# Optimum intrinsic thickness of a germanium waveguide photodiode

## Problem

A vertical p-i-n photodiode of germanium sits on a silicon waveguide. Light runs along the guide, in the plane of the layers, and the electric field points across them. The junction area $A$ and the total resistance $R$ are fixed, and the thickness $d$ of the intrinsic layer is free. A thin layer has a short transit time and a large capacitance; a thick layer has the reverse. Find the thickness that gives the largest bandwidth.

### Data

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Junction area | $A$ | 5 µm² | given |
| Total resistance, diode series part plus load | $R$ | 200 Ω | given |
| Temperature | $T_0$ | 300 K | given |
| Static dielectric constant of Ge | $\varepsilon_r$ | 16.2 | compiled value, Ioffe Institute, 300 K |
| Drift speed of electrons and of holes | $v$ | 6 × 10⁴ m/s | assumed |
| Thin and thick comparison layers | $d_A,\ d_B$ | 100 nm, 250 nm | given |
| Accepted fraction of the largest bandwidth | $\rho$ | 0.9 | given |

Since $v$ is an assumed parameter, the thicknesses and bandwidths below are those of the model diode.

### Premises and conventions

1. The intrinsic layer is fully depleted, and both kinds of carrier cross it at the same constant speed $v$.
2. A light pulse creates electron-hole pairs at one instant and with uniform density across the thickness. All pairs are collected, and none are created outside the intrinsic layer.
3. The capacitance is that of a parallel-plate capacitor without fringe field, $C=\varepsilon A/d$ with $\varepsilon=\varepsilon_r\varepsilon_0$.
4. The photocurrent is a current source in parallel with $C$, and this pair feeds the resistance $R$.
5. A bandwidth is the frequency $f$ at which the electrical signal power has fallen to half its low-frequency value. The angular frequency is $\omega=2\pi f$.
6. In parts (a) to (d) the transit bandwidth $f_\text{tr}$ and the circuit bandwidth $f_{RC}$ combine by the quadrature rule

$$\frac{1}{f^2}=\frac{1}{f_\text{tr}^2}+\frac{1}{f_{RC}^2}.$$

Part (e) replaces this rule by the product of the two response functions.

### Questions

- (a) Show that $f_\text{tr}=\kappa v/d$ and find the number $\kappa$.
- (b) Derive the optimum thickness $d_\text{opt}$ and evaluate it, together with the capacitance.
- (c) Find the largest bandwidth $f_\text{max}$ and compare it with the bandwidths of the layers $d_A$ and $d_B$.
- (d) Find the range of thickness in which $f\ge\rho f_\text{max}$.
- (e) Find the optimum of the full response, without the quadrature rule.

## Results

The optimum thickness and the largest bandwidth under the quadrature rule are

$$d_\text{opt}=\sqrt{2\pi R\varepsilon A\,\kappa v},\qquad f_\text{max}=\sqrt{\frac{\kappa v}{4\pi R\varepsilon A}}.$$

At this thickness the two partial bandwidths are equal, and each is $\sqrt2\,f_\text{max}$.

| Part | Result |
|---|---|
| (a) | $\kappa$ = 0.553 |
| (b) | $d_\text{opt}$ = 173 nm, $C$ = 4.15 fF |
| (c) | $f_\text{max}$ = 136 GHz |
| (d) | from 124 nm to 242 nm |
| (e) | 172 nm and 130 GHz |

## Solution

### (a) Transit response and the number κ

By the Shockley–Ramo theorem, a charge $q$ that moves at speed $v$ from one plate towards the other, at distance $d$, drives the current $qv/d$ in the outer circuit. Electrons and holes have opposite charges and opposite directions of motion, so their currents add.

Let the pulse create $N$ pairs at $t=0$, and let $\tau=d/v$ be the time to cross the whole layer. At time $t$ the electrons that started within a distance $vt$ of their contact have left. Since the starting points are uniformly distributed, $N(1-t/\tau)$ electrons remain. The same count holds for the holes. With $e$ the elementary charge, the current is

$$i(t)=\frac{2Ne}{\tau}\left(1-\frac{t}{\tau}\right),\qquad 0\le t\le\tau .$$

Its integral over time is $Ne$, which is one elementary charge per pair. Division by $Ne$ gives the normalised pulse response. With $s=t/\tau$ and the transit phase $x=\omega\tau$, its Fourier transform is

$$H_\text{tr}(x)=\int_0^1 2(1-s)\,e^{-ixs}\,ds=\frac{2\left(1-ix-e^{-ix}\right)}{x^2}.$$

The real part of the bracket is $1-\cos x$, and the imaginary part is $\sin x-x$. The sum of their squares gives the power response

$$T(x)=|H_\text{tr}|^2=\frac{4\left(x^2+2-2\cos x-2x\sin x\right)}{x^4}.$$

To see that $T$ passes through one half once, differentiate it. The derivative is a negative multiple of a square:

$$T'(x)=-\frac{16}{x^5}\left(x\cos\frac x2-2\sin\frac x2\right)^2\le 0 .$$

The square vanishes at isolated points, so $T$ decreases strictly for $x>0$. It starts at $T(0)=1$ and tends to zero at large $x$. The equation $T(x)=\tfrac12$ therefore has one positive root, which is

$x_3$ = 3.4767.

From $x_3=2\pi f_\text{tr}\,d/v$ follows

$$f_\text{tr}=\kappa\frac vd,\qquad \kappa=\frac{x_3}{2\pi},$$

with $\kappa$ = 0.5533. This number belongs to uniform generation and equal speeds, which are premises 1 and 2.

For the assumed speed, $v$ = 0.0600 µm/ps and $\kappa v$ = 0.0332 µm/ps.

### (b) The optimum thickness

**Circuit bandwidth.** The current source divides between the capacitor and the resistance. The fraction that passes through $R$ is

$$H_{RC}=\frac{1/(i\omega C)}{R+1/(i\omega C)}=\frac{1}{1+i\omega RC}.$$

Its squared magnitude is one half at $\omega RC=1$. With $C=\varepsilon A/d$ this gives

$$f_{RC}=\frac{1}{2\pi RC}=\frac{d}{b},\qquad b=2\pi R\varepsilon A .$$

The constant $b$ has the unit Ω · (F/m) · m² = s · m.

**Minimum of the quadrature sum.** Put $a=1/(\kappa v)$. Then $1/f_\text{tr}=ad$ and $1/f_{RC}=b/d$, so that

$$\frac1{f^2}=a^2d^2+\frac{b^2}{d^2}=\left(ad-\frac bd\right)^2+2ab .$$

The term $2ab$ does not depend on $d$. The square is never negative, and for $d>0$ it vanishes at one thickness, where $ad=b/d$. Hence $1/f^2$ has its smallest value, and $f$ its largest, at

$$d_\text{opt}=\sqrt{\frac ba}=\sqrt{2\pi R\varepsilon A\,\kappa v}.$$

The condition $ad=b/d$ says that $f_\text{tr}=f_{RC}$.

**Numbers.** The permittivity is

$\varepsilon$ = 16.2 × 8.854 × 10⁻¹² F/m = 1.434 × 10⁻¹⁰ F/m.

The circuit constant is

$b$ = 2π × 200 Ω × 1.434 × 10⁻¹⁰ F/m × 5.00 × 10⁻¹² m² = 9.012 × 10⁻¹⁹ s · m = 0.9012 ps · µm.

The square of the thickness is

$d_\text{opt}^2=b\,\kappa v$ = 0.9012 ps · µm × 0.03320 µm/ps = 0.02992 µm².

The root gives $d_\text{opt}$ = 0.1730 µm = 173 nm.

The capacitance at this thickness is $C=\varepsilon A/d_\text{opt}$ = 4.15 fF, and the time constant is $RC$ = 0.829 ps. The time to cross the full layer is $\tau=d_\text{opt}/v$ = 2.88 ps.

### (c) The largest bandwidth

At the optimum the square vanishes and $1/f_\text{max}^2=2ab$. Therefore

$$f_\text{max}=\frac{1}{\sqrt{2ab}}=\sqrt{\frac{\kappa v}{4\pi R\varepsilon A}} .$$

With the numbers of part (b),

$f_\text{max}^2$ = 0.03320 µm/ps ÷ (2 × 0.9012 ps · µm) = 0.01842 ps⁻².

The root is 0.1357 ps⁻¹, which is $f_\text{max}$ = 136 GHz.

The partial bandwidths confirm the value. The transit part is $\kappa v/d_\text{opt}$ = 192 GHz and the circuit part is $d_\text{opt}/b$ = 192 GHz. Two equal values in the quadrature rule give either one divided by $\sqrt2$, which is again 136 GHz.

The comparison layers follow from the same formulas:

| $d$ (nm) | $C$ (fF) | $f_\text{tr}$ (GHz) | $f_{RC}$ (GHz) | $f$ (GHz) |
|---|---|---|---|---|
| 100 | 7.17 | 332 | 111 | 105 |
| 173 | 4.15 | 192 | 192 | 136 |
| 250 | 2.87 | 133 | 277 | 120 |

In the thin layer $f_{RC}$ is the smaller partial bandwidth; in the thick layer $f_\text{tr}$ is. Both layers have a smaller total bandwidth than the optimum one.

The total bandwidth $f$ peaks at the thickness where the falling transit curve crosses the rising circuit curve, and it stays below both of them throughout. The three bandwidths are plotted against $d$ under the quadrature rule, with $A$ = 5 µm², $R$ = 200 Ω, $\varepsilon_r$ = 16.2 and $v$ = 6 × 10⁴ m/s held fixed; the vertical line marks $d_\text{opt}$ = 173 nm.

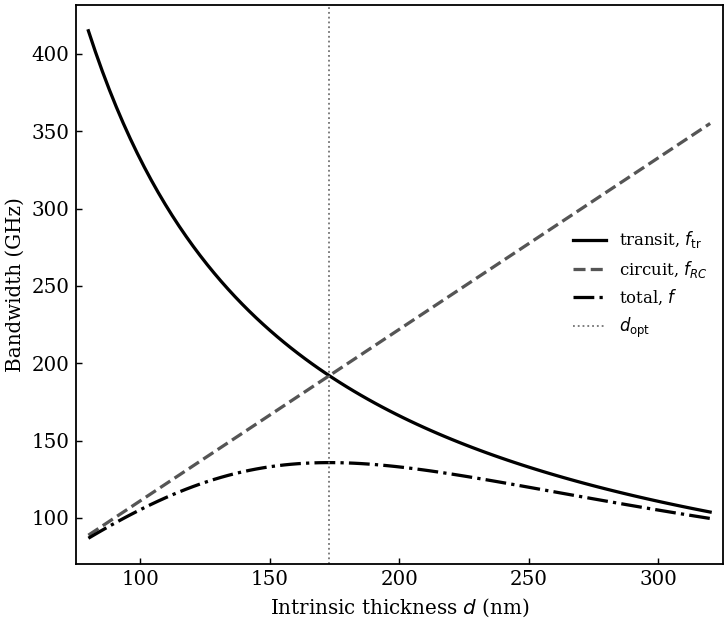

The formulas also give the scaling. If the product $RA$ is halved at fixed $\varepsilon$, $\kappa$ and $v$, the optimum thickness falls by the factor $\sqrt2$ and the largest bandwidth rises by the same factor. The optimum capacitance is

$$C_\text{opt}=\frac{\varepsilon A}{d_\text{opt}}=\sqrt{\frac{\varepsilon A}{2\pi R\,\kappa v}} .$$

A smaller area thus lowers $C_\text{opt}$, whereas a smaller resistance raises it.

### (d) Tolerance of the thickness

Let $y=d/d_\text{opt}$. Since both partial bandwidths equal $\sqrt2 f_\text{max}$ at $y=1$, they are $\sqrt2 f_\text{max}/y$ and $\sqrt2 f_\text{max}\,y$ at other thicknesses. The quadrature rule becomes

$$\frac{f}{f_\text{max}}=\sqrt{\frac{2}{y^2+y^{-2}}} .$$

The right side is unchanged when $y$ is replaced by $1/y$. A layer that is too thick by some factor therefore has the same bandwidth as one that is too thin by that factor.

The requirement $f\ge\rho f_\text{max}$, with $0<\rho<1$, means $y^2+y^{-2}\le 2/\rho^2$. Multiplication by $y^2$ gives

$$y^4-\frac{2}{\rho^2}y^2+1\le0 .$$

This holds between the two roots

$$y_\pm^2=\frac{1\pm\sqrt{1-\rho^4}}{\rho^2},\qquad y_+y_-=1 .$$

For $\rho$ = 0.9 the limits are $y_-$ = 0.715 and $y_+$ = 1.40. Multiplied by $d_\text{opt}$ = 173 nm, they give the range from 124 nm to 242 nm.

### (e) Optimum of the full response

The transit and the circuit act one after the other, so their response functions multiply. Without the quadrature rule, the bandwidth at thickness $d$ is the solution $f$ of

$$\frac{T(x)}{1+r^2}=\frac12,\qquad x=\frac{2\pi f d}{v},\qquad r=\frac{f}{f_{RC}}=\frac{2\pi f R\varepsilon A}{d} .$$

At fixed $d$ the left side decreases strictly with $f$ from one to zero, so there is one solution.

**Reduction to one variable.** The half-power condition gives $r^2=2T(x)-1$, which is positive for $0<x<x_3$. The product and the quotient of $x$ and $r$ are

$$xr=\frac{(2\pi f)^2R\varepsilon A}{v},\qquad \frac xr=\frac{d^2}{R\varepsilon A\,v} .$$

As $x$ grows from 0 to $x_3$, $r$ falls from 1 to 0, and $x/r$ rises from zero without bound. Each thickness thus belongs to one value of $x$. The largest $f$ over all thicknesses is found where $xr$, or equally its square, is largest:

$$G(x)=x^2\left[2T(x)-1\right]=8+\frac{16(1-\cos x)}{x^2}-\frac{16\sin x}{x}-x^2 .$$

**One maximum.** The function $G$ is zero at both ends of the interval from 0 to $x_3$ and positive between them, so it has a maximum inside. Its derivative can be written as

$$\frac{G'(x)}{x}=-2+16\int_0^1 s^3\,\frac{\sin(xs)}{xs}\,ds .$$

The function $\sin u/u$ has the derivative $(u\cos u-\sin u)/u^2$. The numerator starts at zero and has the slope $-u\sin u$. It falls until $u=\pi$, where it is $-\pi$, and then rises to −1.86 at $u=4$. It is therefore negative for $0<u\le4$. Since $x_3<4$, the integral decreases strictly with $x$ on the whole interval, and $G'$ has one zero there. That zero is the maximum.

**Numbers.** The equation $G'(x)=0$ gives

$x_m$ = 2.353 and $r_m=\sqrt{2T(x_m)-1}$ = 0.6809.

The thickness and the bandwidth follow from the quotient and the product:

$$d_\text{full}=\sqrt{R\varepsilon A\,v\,\frac{x_m}{r_m}},\qquad f_\text{full}=\frac{1}{2\pi}\sqrt{\frac{v\,x_mr_m}{R\varepsilon A}} .$$

With $R\varepsilon A=b/2\pi$ = 0.1434 ps · µm and $v$ = 0.0600 µm/ps,

$d_\text{full}$ = 0.1724 µm = 172 nm,

$f_\text{full}$ = 0.1303 ps⁻¹ = 130 GHz.

**Comparison.** The quadrature rule gives a thickness that is larger than $d_\text{full}$ by 0.31 % and a bandwidth that is larger than $f_\text{full}$ by 4.2 %. Both thicknesses are proportional to $\sqrt{R\varepsilon Av}$, and both bandwidths are proportional to $\sqrt{v/(R\varepsilon A)}$. The two percentages are therefore the same for every area, resistance, permittivity and speed within premises 1 to 5.

If the diode is built with $d_\text{opt}$ instead of $d_\text{full}$, the half-power condition of the full response gives a bandwidth of 130.29 GHz. The value at $d_\text{full}$ is 130.29 GHz. The loss from choosing the thickness by the simple formula is 8.3 × 10⁻⁴ % of the bandwidth.

## Answer

For the model diode with 5 µm², 200 Ω and the assumed drift speed of 6 × 10⁴ m/s, the quadrature rule gives an intrinsic thickness of 173 nm and a bandwidth of 136 GHz. The full response at the same thickness has a bandwidth of 130 GHz.